\section{Third-order intercept of a cascade}

\subsection{Premises and conventions}

A chain of $N$ amplifier stages is numbered $k=1,\dots,N$ from input to output. Interface $k$ follows stage $k$, and interface $0$ is the input of the chain. The signal at interface $k$ is the forward voltage wave $v_k(t)$, divided by the square root of the real reference resistance $R_k$ of that interface. Its complex envelope $z_k$ about the carrier frequency $\omega_c$ is defined by
\begin{equation}
s_k(t)=\frac{v_k(t)}{\sqrt{R_k}}=\sqrt2\,\operatorname{Re}\!\left[z_k(t)\,e^{i\omega_c t}\right].
\label{eq:envelope}
\end{equation}
The average of $s_k^2$ over a carrier cycle, with $z_k$ constant during the cycle, is $|z_k|^2$. The squared modulus of the envelope is therefore the power carried by the wave, and no resistance appears in the rest of the derivation.

The derivation rests on five premises.
\begin{enumerate}
\item Every interface is matched in the signal band. No backward wave exists there, and the power of the forward wave is delivered in full to the next stage.
\item The signal band contains the applied tones and their close third-order products. It is narrow compared with $\omega_c$, so that it is separate from baseband and from the harmonic bands.
\item Each interstage network passes the signal band and absorbs everything outside it. Second-order products of one stage therefore do not reach the next.
\item The response of each stage is expanded in powers of the signal amplitude, and for each spectral component the lowest nonvanishing order is kept. The coefficients are constant across the signal band.
\item The third-order products contributed by the stages add in phase at the output. This premise enters at the last step, so that its effect can be identified.
\end{enumerate}

All gains and powers in the equations are linear quantities. Powers in two-tone expressions are powers per tone. The intercept power of a stage is referred to its own input unless the output is named.

\subsection{In-band response of one stage}

Consider first a memoryless stage with real coefficients,
\begin{equation}
s_k=a_k s_{k-1}+b_k s_{k-1}^2+c_k s_{k-1}^3 .
\label{eq:poly}
\end{equation}
With $\varphi=\omega_c t$ and $z=z_{k-1}$, the input is $s_{k-1}=(z e^{i\varphi}+z^*e^{-i\varphi})/\sqrt2$. Its square and cube are
\begin{align}
s_{k-1}^2&=|z|^2+\operatorname{Re}\!\left[z^2e^{2i\varphi}\right],
\label{eq:square}\\
s_{k-1}^3&=\frac{1}{\sqrt2}\operatorname{Re}\!\left[z^3e^{3i\varphi}+3|z|^2z\,e^{i\varphi}\right].
\label{eq:cube}
\end{align}
The square lies at baseband and around $2\omega_c$, outside the signal band. The in-band part of the cube is $\sqrt2\operatorname{Re}[\tfrac32|z|^2z\,e^{i\varphi}]$. Comparison with Eq.~\eqref{eq:envelope} gives the output envelope
\begin{equation}
z_k=a_k z_{k-1}+\tfrac32 c_k|z_{k-1}|^2z_{k-1}.
\label{eq:polyenv}
\end{equation}

The role of the third premise follows from composing two polynomials of the form \eqref{eq:poly} without a network between them. The coefficient of $s_0^3$ in $s_2$ is then
\begin{equation}
c_{12}=a_2c_1+a_1^3c_2+2a_1b_1b_2 .
\label{eq:secondorder}
\end{equation}
The last term is the second-order interaction: the second stage mixes the fundamental with the second-order products of the first. The absorbing network removes these products before they reach the second stage. The square of the remaining in-band signal has no in-band part, by Eq.~\eqref{eq:square}, so the term with $b_1b_2$ is absent from the in-band response.

A stage may also shift the carrier phase, by an amount that can depend on the envelope. This is included by replacing the real coefficients in Eq.~\eqref{eq:polyenv} with complex constants:
\begin{equation}
z_k=g_k z_{k-1}+h_k|z_{k-1}|^2z_{k-1}
=g_k\left(1+\kappa_k|z_{k-1}|^2\right)z_{k-1},
\qquad \kappa_k=\frac{h_k}{g_k}.
\label{eq:stage}
\end{equation}
The linear power gain is
\begin{equation}
G_k=|g_k|^2 .
\label{eq:gain}
\end{equation}
The coefficient $\kappa_k$ has the dimension of an inverse power. To first order in $|z_{k-1}|^2$, its real part is the relative change of the voltage-wave gain per unit input power, and its imaginary part is the change of carrier phase in radians per unit input power. A negative real $\kappa_k$ describes gain compression. For the memoryless stage, $\kappa_k=3c_k/(2a_k)$.

\subsection{Intercept power of one stage}

Two tones of equal power $P$ are applied at $\omega_1=\omega_c-\delta$ and $\omega_2=\omega_c+\delta$. With a suitable origin of time and of carrier phase, both envelope amplitudes are real and equal to $\rho=\sqrt P$:
\begin{equation}
z_{k-1}=\rho\left(e^{i\delta t}+e^{-i\delta t}\right)=2\rho\cos\delta t .
\label{eq:tones}
\end{equation}
The cubic expression in Eq.~\eqref{eq:stage} becomes
\begin{equation}
|z_{k-1}|^2z_{k-1}=8\rho^3\cos^3\delta t
=\rho^3\left(e^{3i\delta t}+e^{-3i\delta t}\right)
+3\rho^3\left(e^{i\delta t}+e^{-i\delta t}\right).
\label{eq:cubetones}
\end{equation}
The first bracket contains the frequencies $\omega_c+3\delta=2\omega_2-\omega_1$ and $\omega_c-3\delta=2\omega_1-\omega_2$. These are the close third-order products. The second bracket is a third-order correction to the tones themselves. The fourth premise drops it, because the tones have a contribution of first order.

The output amplitude of each tone is therefore $g_k\rho$, and that of each third-order product is $g_k\kappa_k\rho^3$. The corresponding output powers are
\begin{equation}
P_k^{(1)}=G_kP,\qquad
P_k^{(3)}=G_k|\kappa_k|^2P^3 .
\label{eq:powers}
\end{equation}
The input intercept power $P_k$, written without a superscript, is the value of $P$ at which the two laws in Eq.~\eqref{eq:powers}, extrapolated to high power, give equal outputs. Setting $G_kP_k=G_k|\kappa_k|^2P_k^3$ yields
\begin{equation}
\frac{1}{P_k}=|\kappa_k| .
\label{eq:single}
\end{equation}
The modulus of the normalized cubic coefficient is thus the inverse intercept power. The remaining task is to find this coefficient for the whole chain.

\subsection{Two stages}

The envelope leaving the first stage is $z_1=g_1z_0+h_1|z_0|^2z_0$. It is inserted in the response of the second stage, $z_2=g_2z_1+h_2|z_1|^2z_1$. The linear term of the second stage transmits both parts of $z_1$:
\begin{equation}
g_2z_1=g_2g_1z_0+g_2h_1|z_0|^2z_0 .
\label{eq:linearpass}
\end{equation}
In the cubic term of the second stage, $z_1$ is needed to first order, since any use of its third-order part raises the total order to at least five. Hence
\begin{equation}
h_2|z_1|^2z_1=h_2|g_1|^2g_1|z_0|^2z_0+O(|z_0|^5).
\label{eq:cubicpass}
\end{equation}
The sum of Eqs.~\eqref{eq:linearpass} and \eqref{eq:cubicpass} has the form of a single stage with
\begin{equation}
g_{12}=g_1g_2,\qquad
h_{12}=g_2h_1+h_2|g_1|^2g_1 .
\label{eq:pair}
\end{equation}
Division of $h_{12}$ by $g_{12}$ gives
\begin{equation}
\kappa_{12}=\frac{h_1}{g_1}+|g_1|^2\frac{h_2}{g_2}
=\kappa_1+G_1\kappa_2 .
\label{eq:kappapair}
\end{equation}
The constant carrier phase shifts of the stages cancel in this division. The phases of $\kappa_1$ and $\kappa_2$ remain, and their difference is the phase between the two third-order contributions at the output.

The factor in front of $\kappa_2$ is the first power of $G_1$. The product generated in the second stage grows as the cube of the amplitude gain $|g_1|$, while the product generated in the first stage is transmitted with one power of the gain of the second stage. Referring both to the input of the chain divides by $g_1g_2$, which leaves $|g_1|^2=G_1$.

\subsection{Any number of stages}

Let $\kappa_{1\dots n}$ denote the normalized cubic coefficient of the first $n$ stages. The claim is
\begin{equation}
\kappa_{1\dots n}=\sum_{k=1}^{n}\Gamma_k\kappa_k,\qquad
\Gamma_k=\prod_{j=1}^{k-1}G_j,\qquad \Gamma_1=1 .
\label{eq:kappachain}
\end{equation}
Here $\Gamma_k$ is the power gain from the chain input to the input of stage $k$. The claim holds for $n=1$. Suppose that it holds for $n-1$ stages. To third order these stages act as one stage, by Eq.~\eqref{eq:pair}, and their power gain is the product of their individual gains, $\Gamma_n$. Equation~\eqref{eq:kappapair}, applied to this combined stage followed by stage $n$, gives
\begin{equation}
\kappa_{1\dots n}=\kappa_{1\dots n-1}+\Gamma_n\kappa_n ,
\label{eq:induction}
\end{equation}
which is the claim for $n$ stages. The formula therefore holds for every finite $n$.

The complete chain also has the form of Eq.~\eqref{eq:stage}. Equation~\eqref{eq:single} then applies to it, and its input intercept power $P_{\mathrm{IIP3}}$ satisfies
\begin{equation}
\frac{1}{P_{\mathrm{IIP3}}}
=\left|\sum_{k=1}^{N}\Gamma_k\kappa_k\right|
=\left|\sum_{k=1}^{N}\frac{\Gamma_k}{P_k}e^{i\theta_k}\right|,
\qquad \kappa_k=|\kappa_k|e^{i\theta_k}.
\label{eq:phases}
\end{equation}

\subsection{In-phase addition}

The fifth premise states that all $\theta_k$ are equal. The common phase factor has unit modulus, and the terms that remain are positive. Equation~\eqref{eq:phases} becomes
\begin{equation}
\boxed{\;
\frac{1}{P_{\mathrm{IIP3}}}
=\frac{1}{P_1}+\frac{G_1}{P_2}+\frac{G_1G_2}{P_3}+\dots
+\frac{G_1G_2\cdots G_{N-1}}{P_N}\; }
\label{eq:result}
\end{equation}
The gain of the last stage does not appear, because $P_N$ is referred to the input of that stage. At fixed $\kappa_N$, and hence at fixed $P_N$, the factor $g_N$ in Eq.~\eqref{eq:stage} multiplies the tones and all third-order contributions alike.

For other phases, the triangle inequality applied to Eq.~\eqref{eq:phases} shows that $1/P_{\mathrm{IIP3}}$ cannot exceed the right-hand side of Eq.~\eqref{eq:result}. In-phase addition therefore gives the lowest intercept power compatible with given $G_k$ and $P_k$. For two stages with phase difference $\theta=\theta_2-\theta_1$, the squared modulus is
\begin{equation}
\frac{1}{P_{\mathrm{IIP3}}^2}
=\frac{1}{P_1^2}+\frac{G_1^2}{P_2^2}
+\frac{2G_1}{P_1P_2}\cos\theta ,
\label{eq:twophase}
\end{equation}
and $\theta=0$ turns the right-hand side into the square of $1/P_1+G_1/P_2$.

\subsection{Output intercept, distortion level and sensitivity}

The output intercept power of a stage is $Q_k=G_kP_k$, and that of the chain is $P_{\mathrm{OIP3}}=G_1\cdots G_NP_{\mathrm{IIP3}}$. Division of Eq.~\eqref{eq:result} by the total gain gives
\begin{equation}
\frac{1}{P_{\mathrm{OIP3}}}
=\sum_{k=1}^{N}\frac{1}{Q_k\,G_{k+1}\cdots G_N},
\label{eq:output}
\end{equation}
where the product of gains is replaced by one for $k=N$.

For two input tones of power $P$ each, Eqs.~\eqref{eq:powers} and \eqref{eq:single}, applied to the chain, give the ratio of one third-order product to one tone at the output:
\begin{equation}
\frac{P^{(3)}}{P^{(1)}}=\left(\frac{P}{P_{\mathrm{IIP3}}}\right)^2,
\qquad
L=20\log_{10}\frac{P}{P_{\mathrm{IIP3}}} .
\label{eq:level}
\end{equation}
Here $L$ is the level of the product in decibels relative to one tone.

The contribution of stage $k$ to the sum in Eq.~\eqref{eq:result}, divided by the whole sum, is its share
\begin{equation}
\sigma_k=\frac{\Gamma_kP_{\mathrm{IIP3}}}{P_k},
\qquad \sum_{k=1}^{N}\sigma_k=1 .
\label{eq:share}
\end{equation}
Differentiation of Eq.~\eqref{eq:result} with respect to $P_k$, at fixed gains and fixed other intercepts, gives
\begin{equation}
\frac{\partial\ln P_{\mathrm{IIP3}}}{\partial\ln P_k}=\sigma_k .
\label{eq:sensitivity}
\end{equation}
The share is thus also the relative change of the chain intercept per relative change of the stage intercept.

\subsection{Numerical illustration: driver and final stage}

A model line-up represents the driver and the final stage of a GaN transmitter. Its parameters are assumed. The driver has an assumed gain of 15 dB and an assumed input intercept power $P_1=1$ W. The final stage has an assumed gain of 12 dB and an assumed input intercept power $P_2=10$ W. The five premises are taken to hold for both stages.

The relation $G_k=10^{g_k^{\mathrm{dB}}/10}$, where $g_k^{\mathrm{dB}}$ is the gain in decibels, gives $G_1=31.6$ and $G_2=15.8$. The two terms of Eq.~\eqref{eq:result} are
\begin{equation}
\frac{1}{P_1}=1\ \mathrm{W^{-1}},
\qquad
\frac{G_1}{P_2}=3.16\ \mathrm{W^{-1}} .
\end{equation}
Their sum is 4.16 W$^{-1}$, and its inverse is
\begin{equation}
P_{\mathrm{IIP3}}=0.240\ \mathrm{W},
\end{equation}
or 23.8 dBm, with dBm denoting decibels relative to 1 mW. Multiplication by $G_1G_2$ gives an output intercept power of 120 W, or 50.8 dBm. The final stage has the larger share of the inverse intercept, $\sigma_2=0.760$, although its own input intercept power is higher than that of the driver. The gain of the driver accounts for this order.

The driver gain $g_1^{\mathrm{dB}}$ is varied in the figure, which shows the input intercept power of the cascade and the limits set by each stage alone, with $P_1=1$ W and $P_2=10$ W held fixed. The two limits cross at a gain of 10 dB, where both stages contribute equally and the cascade intercept is half of $P_1$. At lower gain the curve approaches the driver limit, and at higher gain it approaches the falling limit $P_2/G_1$ of the final stage.

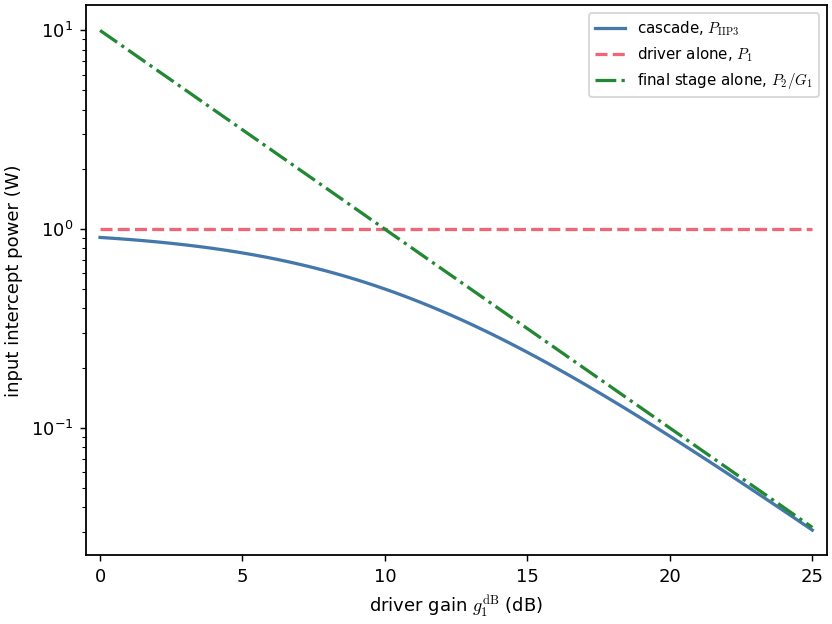

The line-up is driven so that the linear output power is 2 W per tone. The input power per tone is then $P=P^{(1)}/(G_1G_2)$, which is 3.99 mW. Equation~\eqref{eq:level} gives a level $L=-35.6$ dB for each third-order product relative to one tone, and a product power of 0.552 mW at the output.

The same power follows from tracing the two contributions separately. The product generated in the driver and amplified by the final stage would by itself have the output power
\begin{equation}
P_a=\frac{G_1G_2P^3}{P_1^2}=0.0318\ \mathrm{mW}.
\end{equation}
The product generated in the final stage would by itself have the output power
\begin{equation}
P_b=\frac{G_2(G_1P)^3}{P_2^2}=0.318\ \mathrm{mW}.
\end{equation}
In-phase waves add in amplitude, so the total is
\begin{equation}
P^{(3)}=\left(\sqrt{P_a}+\sqrt{P_b}\right)^2
=0.552\ \mathrm{mW},
\end{equation}
in agreement with the value obtained from the cascade intercept.